\section*{Helicity monopole and the position of a massless particle}

\paragraph{What is assumed.}
Indices run from 1 to 3, repeated indices are summed, and $\epsilon_{123}=1$. We write $p=|\mathbf p|$, $\hat{\mathbf p}=\mathbf p/p$, $\partial_i=\partial/\partial p_i$, and $\nabla$ for the gradient in momentum space. The polar angles $\theta,\phi$ of $\mathbf p$ refer to axis 3. An operator triple $\mathbf V$ is called a vector if
\begin{equation}\label{vec}
[J_i,V_j]=i\hbar\,\epsilon_{ijk}V_k ,
\end{equation}
where $\mathbf J$ is the total angular momentum. There are three premises.
\begin{enumerate}
\item A state has one complex amplitude $\psi(\mathbf p)$ for each $\mathbf p\neq0$, with norm $\int d^3p\,|\psi|^2$, and the $p_i$ act by multiplication. The phase of the basis state at each momentum, the gauge, is chosen smoothly on patches of momentum space.
\item $\mathbf p$ and $\mathbf J$ are vectors, and $\mathbf J\cdot\hat{\mathbf p}=\hbar\lambda$ with a real constant $\lambda$, the helicity.
\item The position $\mathbf x$ is a Hermitian vector, with smooth coefficients on each patch, and $[x_i,p_j]=i\hbar\delta_{ij}$.
\end{enumerate}
Masslessness enters through the first two premises: in Wigner's classification a massless particle of definite helicity has one state per momentum. Nothing is assumed about $[x_i,x_j]$ or about the allowed values of $\lambda$.

\paragraph{What the canonical commutator leaves open.}
Since the momentum labels the basis states completely, an operator that commutes with all three $p_i$ is multiplication by a function of $\mathbf p$. On a patch, $x_i-i\hbar\partial_i$ is such an operator, and it is Hermitian. Hence
\begin{equation}\label{x}
x_i=i\hbar\,\partial_i+\hbar A_i(\mathbf p)
\end{equation}
with a real field $\mathbf A$, the Berry connection. For any function $f(\mathbf p)$ this gives $[x_i,f]=i\hbar\,\partial_if$. In the commutator of two components the second derivatives cancel, and there remains
\begin{equation}\label{curv}
[x_i,x_j]=i\hbar^2(\partial_iA_j-\partial_jA_i)=i\hbar^2\epsilon_{ijk}F_k,
\qquad \mathbf F=\nabla\times\mathbf A .
\end{equation}
Under a change of gauge, $\mathbf x\psi$ must acquire the same phase factor as $\psi$. By \eqref{x} this requires
\begin{equation}\label{gauge}
\psi'=e^{i\chi}\psi,\qquad \mathbf A'=\mathbf A+\nabla\chi .
\end{equation}
The curvature $\mathbf F$ is therefore the same in every gauge and is defined for all $\mathbf p\neq0$.

\paragraph{Why the spin term points along the momentum.}
The product $(\mathbf x\times\mathbf p)_i=\epsilon_{iab}x_ap_b$ has no ordering ambiguity, because $a\neq b$. Its commutator with $p_j$ is $i\hbar\epsilon_{ijb}p_b$, the same as that of $J_i$. The difference $\mathbf S=\mathbf J-\mathbf x\times\mathbf p$ thus commutes with the momentum and is a function $\mathbf S(\mathbf p)$. It is also a vector, since $\mathbf J$ is one and so is the cross product of two vectors. Evaluating $[J_i,S_j]$ with \eqref{x} and comparing with \eqref{vec} gives
\begin{equation}
-(\mathbf p\times\nabla)_i\,S_j=\epsilon_{ijk}S_k .
\end{equation}
Contraction with $\hat p_i$ removes the left side, so $\hat{\mathbf p}\times\mathbf S=0$. The component of $\mathbf S$ along $\hat{\mathbf p}$ is $\hbar\lambda$, because $(\mathbf x\times\mathbf p)\cdot\hat{\mathbf p}=0$. The premises therefore imply
\begin{equation}\label{J}
\mathbf J=\mathbf x\times\mathbf p+\hbar\lambda\,\hat{\mathbf p}.
\end{equation}

\paragraph{Where the vector property forces the commutator.}
The helicity term in \eqref{J} does not commute with the position:
\begin{equation}
[\hat p_i,x_j]=-i\hbar\,\partial_j\hat p_i=-\frac{i\hbar}{p}\,(\delta_{ij}-\hat p_i\hat p_j).
\end{equation}
For the orbital term, the product rule and \eqref{curv} give
\begin{equation}
[\epsilon_{iab}x_ap_b,x_j]=i\hbar\,\epsilon_{ija}x_a+i\hbar^2\epsilon_{iab}\epsilon_{ajk}F_kp_b .
\end{equation}
With $\epsilon_{iab}\epsilon_{ajk}=\delta_{bj}\delta_{ik}-\delta_{bk}\delta_{ij}$ the two contributions add to
\begin{equation}\label{Jx}
[J_i,x_j]=i\hbar\,\epsilon_{ijk}x_k
+i\hbar^2\Big[F_ip_j-\delta_{ij}\,\mathbf F\cdot\mathbf p-\frac{\lambda}{p}(\delta_{ij}-\hat p_i\hat p_j)\Big].
\end{equation}
The first term is already what \eqref{vec} demands, so the square bracket must vanish for all $i$ and $j$. Its trace is $-2\,\mathbf F\cdot\mathbf p-2\lambda/p$, which gives $\mathbf F\cdot\mathbf p=-\lambda/p$. When this is put back, the terms in $\delta_{ij}$ cancel and leave $F_ip_j=-\lambda\hat p_i\hat p_j/p$. Contraction with $p_j/p^2$ yields
\begin{equation}\label{main}
\mathbf F=-\lambda\,\frac{\mathbf p}{p^3},\qquad
[x_i,x_j]=-i\hbar^2\lambda\,\epsilon_{ijk}\frac{p_k}{p^3}.
\end{equation}
Conversely, this $\mathbf F$ makes all nine components of the bracket vanish. Then $\mathbf x$ is a vector, and so is the combination \eqref{J}, which means that $\mathbf J$ obeys the angular momentum algebra.

\paragraph{Why another choice of position does not help.}
The argument applies to every operator that meets the third premise. For $\lambda\neq0$ there is consequently no position that is canonical with $\mathbf p$, is a vector, and has commuting components. The operator $i\hbar\nabla$ on a patch has the first and third of these properties, and so it lacks the second. For states with finite variances, the Robertson inequality turns \eqref{main} into
\begin{equation}
\Delta x_1\,\Delta x_2\geq\frac{\hbar^2|\lambda|}{2}\,\Big|\Big\langle\frac{p_3}{p^3}\Big\rangle\Big| .
\end{equation}
As the momentum distribution contracts to a point $\hbar k$ on axis 3, the right side tends to $|\lambda|/(2k^2)$.

\paragraph{In what sense this is a monopole.}
The field $\mathbf F$ is radial and falls as $1/p^2$. Its divergence vanishes for $\mathbf p\neq0$, as that of a curl must, but its flux through a sphere about the excluded origin does not. With the outward normal, the Chern number is
\begin{equation}\label{chern}
C=\frac1{2\pi}\oint\mathbf F\cdot d\boldsymbol\Sigma
=-\frac{\lambda}{2\pi}\int_0^{2\pi}\!d\phi\int_0^\pi\!\sin\theta\,d\theta=-2\lambda .
\end{equation}
Its sign depends on the orientation and on the convention in \eqref{x}; its magnitude is $2|\lambda|$. If one smooth $\mathbf A$ covered the whole sphere, Stokes' theorem would make the flux zero. For $\lambda\neq0$ at least two patches are needed.

\paragraph{Why the Chern number is an integer.}
For a connection of the form $a(\theta)\nabla\phi$, with $\nabla\phi=\hat{\boldsymbol\phi}/(p\sin\theta)$, the curl is $a'(\theta)\,\hat{\mathbf p}/(p^2\sin\theta)$. Equation \eqref{main} asks for $a'=-\lambda\sin\theta$. Choosing the integration constant so that $a$ vanishes at one pole or the other gives
\begin{equation}\label{AN}
\mathbf A_N=-\lambda(1-\cos\theta)\nabla\phi=\frac{\lambda\,(p_2,-p_1,0)}{p\,(p+p_3)},
\end{equation}
\begin{equation}\label{AS}
\mathbf A_S=\lambda(1+\cos\theta)\nabla\phi=\frac{\lambda\,(-p_2,p_1,0)}{p\,(p-p_3)} .
\end{equation}
The first is smooth away from the negative half of axis 3, the second away from the positive half. Each of these regions is contractible, so any connection on it with the same curl differs from the one given by a gradient, which \eqref{gauge} removes. On the overlap $\mathbf A_N-\mathbf A_S=-2\lambda\nabla\phi$, and hence, up to a constant phase,
\begin{equation}
\psi_N=e^{-2i\lambda\phi}\,\psi_S .
\end{equation}
Both amplitudes are single valued on a circle about axis 3. This requires $e^{-4\pi i\lambda}=1$, so $2\lambda$ is an integer. For each such $\lambda$, equations \eqref{x}, \eqref{J}, \eqref{AN} and \eqref{AS} construct operators that satisfy all three premises.

\paragraph{How the commutator becomes a phase.}
Position generates displacements of momentum. For a constant $\boldsymbol\kappa$, the state $\psi_s=\exp(is\,\boldsymbol\kappa\cdot\mathbf x/\hbar)\psi$ obeys, by \eqref{x},
\begin{equation}
\frac{\partial\psi_s}{\partial s}=-\boldsymbol\kappa\cdot\nabla\psi_s+i\,\boldsymbol\kappa\cdot\mathbf A\,\psi_s .
\end{equation}
Along the line $\mathbf p(s)=\mathbf p(0)+s\boldsymbol\kappa$ the amplitude therefore changes according to
\begin{equation}\label{transport}
d\psi=i\,(\mathbf A\cdot d\mathbf p)\,\psi ,
\end{equation}
which defines parallel transport. A closed loop that avoids the origin is a limit of such straight steps, and it multiplies the amplitude by $e^{i\gamma}$ with $\gamma=\oint\mathbf A\cdot d\mathbf p$. For a loop in the northern patch, \eqref{AN} gives
\begin{equation}\label{phase}
\gamma=-\lambda\oint(1-\cos\theta)\,d\phi=-\lambda\,\Omega .
\end{equation}
The magnitude $p$ has dropped out, so the phase is fixed by the path of directions. By Stokes' theorem $\Omega$ is the solid angle that this path encloses on the side not containing the south pole, counted positive when the path runs counterclockwise around it as seen from outside the sphere.

\paragraph{Which side of the loop counts.}
If the loop winds $m$ times about axis 3, the southern connection gives $\gamma+4\pi\lambda m$ in place of $\gamma$. This amounts to replacing $\Omega$ by $\Omega-4\pi m$, which for a simple loop with $m=1$ is the oriented solid angle of the other side. Since $2\lambda$ is an integer, both sides give the same factor $e^{i\gamma}$.

\paragraph{The same connection from the polarisation of light.}
Take plane waves $\exp[i(\mathbf p\cdot\mathbf r/\hbar-\omega t)]$, with $\mathbf r$ the ordinary coordinate. Away from axis 3 the circular polarisation vectors are
\begin{equation}
\mathbf u_\lambda=\frac{\hat{\boldsymbol\theta}+i\lambda\hat{\boldsymbol\phi}}{\sqrt2},\qquad \lambda=\pm1 .
\end{equation}
They satisfy $i\hat{\mathbf p}\times\mathbf u_\lambda=\lambda\mathbf u_\lambda$, which is the helicity eigenvalue equation for a vector field. Differentiating the spherical unit vectors gives
\begin{equation}
\frac{\partial\mathbf u_\lambda}{\partial\theta}=-\frac{\hat{\mathbf p}}{\sqrt2},\qquad
\frac{\partial\mathbf u_\lambda}{\partial\phi}=-i\lambda\cos\theta\,\mathbf u_\lambda-\frac{i\lambda\sin\theta}{\sqrt2}\,\hat{\mathbf p}.
\end{equation}
The terms along $\hat{\mathbf p}$ show that $i\hbar\nabla$ takes a field $\psi\mathbf u_\lambda$ out of the space of transverse fields. Projecting back onto the polarisation vectors removes these terms and leaves an operator of the form \eqref{x}, with
\begin{equation}\label{A0}
i\,\mathbf u_{\lambda'}^\dagger\nabla\mathbf u_\lambda=\delta_{\lambda'\lambda}\,\mathbf A,\qquad
\mathbf A=\lambda\cos\theta\,\nabla\phi .
\end{equation}
This connection equals $\mathbf A_N+\lambda\nabla\phi$ and has the curvature \eqref{main}. It has no elements between opposite helicities.

\paragraph{A check of the sign.}
By \eqref{A0}, the rule \eqref{transport} reads $\mathbf u_\lambda^\dagger\,d(\psi\mathbf u_\lambda)=0$. A rigid rotation about an axis $\mathbf m$ perpendicular to the momentum obeys it, because $\mathbf u_\lambda^\dagger(\mathbf m\times\mathbf u_\lambda)=-i\lambda\,\mathbf m\cdot\hat{\mathbf p}$. Start with the momentum along axis 3 and make right-handed quarter turns about axes 2, 3 and 1, in that order. The direction runs counterclockwise around an octant, so $\Omega=\pi/2$. The vector $(1,i\lambda,0)$ becomes $(-i\lambda,1,0)$, which is $e^{-i\lambda\pi/2}(1,i\lambda,0)$, in agreement with \eqref{phase}.

\paragraph{What an interface does to the amplitudes.}
Let the plane $r_3=0$ separate two homogeneous, isotropic, lossless and nonmagnetic media with indices $n_a<n_b$. Light of vacuum wavelength $\Lambda$ and helicity $\lambda=\pm1$ arrives from medium $a$, at $r_3<0$. In each medium $\mathbf p$ means $\hbar$ times the wave vector there; plane waves are transverse, so \eqref{A0} holds on both sides. The interface preserves $\omega$, $p_1$ and $p_2$, and with them $\phi$ and
\begin{equation}\label{snell}
p_\perp=\sqrt{p_1^2+p_2^2}=\hbar k_0n_a\sin\theta_a=\hbar k_0n_b\sin\theta_b,\qquad k_0=\frac{2\pi}{\Lambda}.
\end{equation}
The electric field components along $\hat{\boldsymbol\theta}$ and $\hat{\boldsymbol\phi}$ are multiplied by the Fresnel coefficients
\begin{equation}
t_{\mathrm p}=\frac{2n_a\cos\theta_a}{n_b\cos\theta_a+n_a\cos\theta_b},\qquad
t_{\mathrm s}=\frac{2n_a\cos\theta_a}{n_a\cos\theta_a+n_b\cos\theta_b},
\end{equation}
respectively. Resolving $(t_{\mathrm p}\hat{\boldsymbol\theta}+i\lambda t_{\mathrm s}\hat{\boldsymbol\phi})/\sqrt2$ into the circular vectors of the refracted wave, we find that an incident amplitude $\psi$ produces the amplitudes
\begin{equation}\label{amp}
\psi_{\lambda'}=\tfrac12\,(t_{\mathrm p}+\lambda\lambda'\,t_{\mathrm s})\,\psi,\qquad \lambda'=\pm1 .
\end{equation}
The factors are real and independent of $\phi$.

\paragraph{Why real factors can displace a beam.}
Consider a monochromatic beam whose smooth amplitude $\psi(p_1,p_2)$ is even in $p_2$ and is confined to a small neighbourhood of $(p_\perp,0)$, with $0<\theta_a<\pi/2$. Define its transverse position $Y$ as the mean of $r_2$ over a plane of constant $r_3$, weighted with the squared modulus of the electric field. Parseval's theorem replaces $r_2$ by $i\hbar\partial_2$, taken at fixed $p_1$ and $\omega$ and acting on $\psi\mathbf u_\lambda$. With \eqref{A0},
\begin{equation}\label{Y}
Y=\frac{\int dp_1\,dp_2\;\psi^*\,(i\hbar\partial_2+\hbar A_2)\,\psi}{\int dp_1\,dp_2\;|\psi|^2},\qquad
A_2=\lambda\cos\theta\,\frac{p_1}{p_\perp^2}.
\end{equation}
The centroid is thus the mean of the operator \eqref{x}. The derivative term has an odd integrand and vanishes. It also vanishes for the transmitted amplitudes, because the factors in \eqref{amp} and the propagation phase $e^{ip_3r_3/\hbar}$ are even in $p_2$. The displacement is carried by the connection. In the limit of a narrow angular spectrum $Y=\hbar\lambda\cos\theta/p_\perp$, and the transmitted part of helicity $\lambda'$ is shifted from the incident beam by
\begin{equation}\label{shift}
\delta_{\lambda'}=\frac{\hbar}{p_\perp}\,(\lambda'\cos\theta_b-\lambda\cos\theta_a).
\end{equation}
The shift is along axis 2, normal to the plane of incidence. It expresses the conservation of $J_3$: in the gauge \eqref{A0}, equation \eqref{J} gives $J_3=-i\hbar\,\partial/\partial\phi$, which commutes with the factors in \eqref{amp}. On the central ray $J_3=-Yp_\perp+\hbar\lambda\cos\theta$, and equating its values on the two sides reproduces \eqref{shift}.

\paragraph{Where the monopole sits in the shift.}
For $\lambda'=\lambda$ the shift is the change of $\hbar A_2$ between the incident and the refracted momentum. These lie on a line parallel to axis 3, with $p_1=p_\perp$ and $p_2=0$. Since $A_3=0$, we have $F_1=-\partial_3A_2$, and so
\begin{equation}\label{flux}
\delta_\lambda=-\hbar\int_a^bF_1\,dp_3
=\hbar\lambda\int_a^b\frac{p_\perp\,dp_3}{(p_\perp^2+p_3^2)^{3/2}}
=\frac{\hbar\lambda}{2\pi p_\perp}\,(\Omega_a-\Omega_b).
\end{equation}
Here $\Omega_{a,b}=2\pi(1-\cos\theta_{a,b})$ are the solid angles of the cones swept out when the two momenta are turned about the normal. The shift is the difference of the two phases \eqref{phase}, refracted minus incident, divided by the circumference $2\pi p_\perp/\hbar$ that the cones share in wave vector space.

\paragraph{The part that changes helicity.}
By \eqref{amp}, the fraction of the transmitted squared field that has helicity $-\lambda$ is
\begin{equation}
w=\frac{(t_{\mathrm p}-t_{\mathrm s})^2}{2\,(t_{\mathrm p}^2+t_{\mathrm s}^2)} .
\end{equation}
The two polarisation vectors are orthogonal and \eqref{A0} is diagonal, so the centroid contains no interference term. The whole transmitted beam is shifted by the weighted mean
\begin{equation}\label{mean}
\bar\delta=(1-w)\,\delta_\lambda+w\,\delta_{-\lambda}
=\frac{\hbar\lambda}{p_\perp}\Big(\frac{2t_{\mathrm p}t_{\mathrm s}}{t_{\mathrm p}^2+t_{\mathrm s}^2}\cos\theta_b-\cos\theta_a\Big).
\end{equation}

\paragraph{Numbers for a model air--silica interface.}
Take $\Lambda=633$~nm, $\theta_a=60^\circ$ and $\lambda=+1$. Air and silica are represented by the assumed indices $n_a=1$ and $n_b=1.45$, so the results are those of this model. Equation \eqref{snell} gives $\theta_b=36.7^\circ$ and $\hbar/p_\perp=116$~nm. The two cones enclose $\Omega_a=3.14$~sr and $\Omega_b=1.24$~sr, and their phases differ by 1.90~rad. By \eqref{flux}, the part that keeps its helicity is shifted by
\begin{equation}
\delta_{+1}=35.1\ \mathrm{nm}.
\end{equation}
The Fresnel coefficients are $t_{\mathrm p}=0.655$ and $t_{\mathrm s}=0.601$. They put a fraction of 0.181\,\% into the opposite helicity, for which \eqref{shift} gives $\delta_{-1}=-151$~nm. This lowers the shift \eqref{mean} of the whole transmitted beam to
\begin{equation}
\bar\delta=34.8\ \mathrm{nm},
\end{equation}
in the positive direction of axis 2, for a beam that advances along positive axes 1 and 3. Reversing the incident helicity reverses the shift. Two incident beams of opposite helicity with a common centroid therefore emerge with their centroids 69.6~nm apart.

The plot below shows the shifts $\delta_{+1}$ of \eqref{flux} and $\bar\delta$ of \eqref{mean} against the angle of incidence, for $\lambda=+1$, $\Lambda=633$~nm, $n_a=1$ and $n_b=1.45$. Both vanish at normal incidence and grow with $\theta_a$, and $\delta_{+1}$ approaches 73.0~nm at grazing incidence. The monopole flux between the two cones accounts for nearly the whole shift: the part that changes helicity pulls $\bar\delta$ visibly below $\delta_{+1}$ only at large angles.

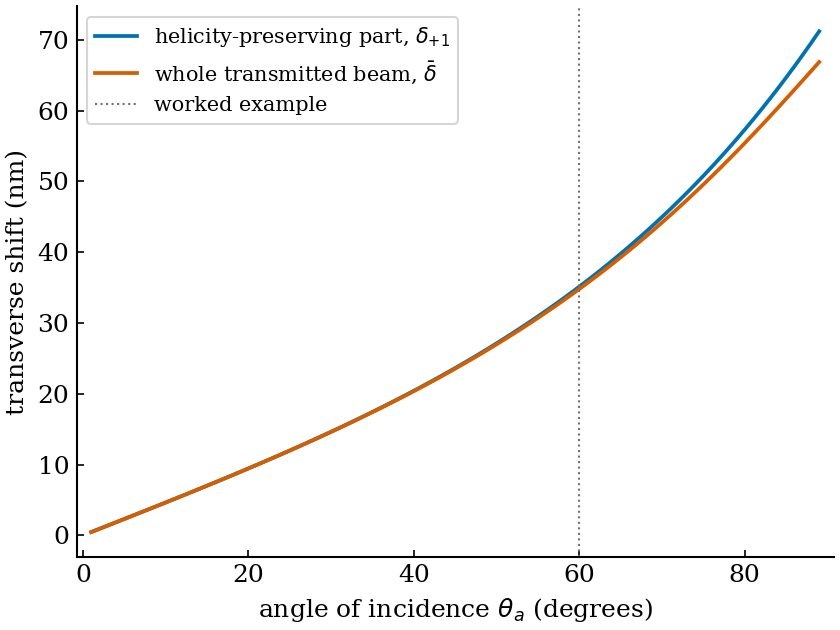

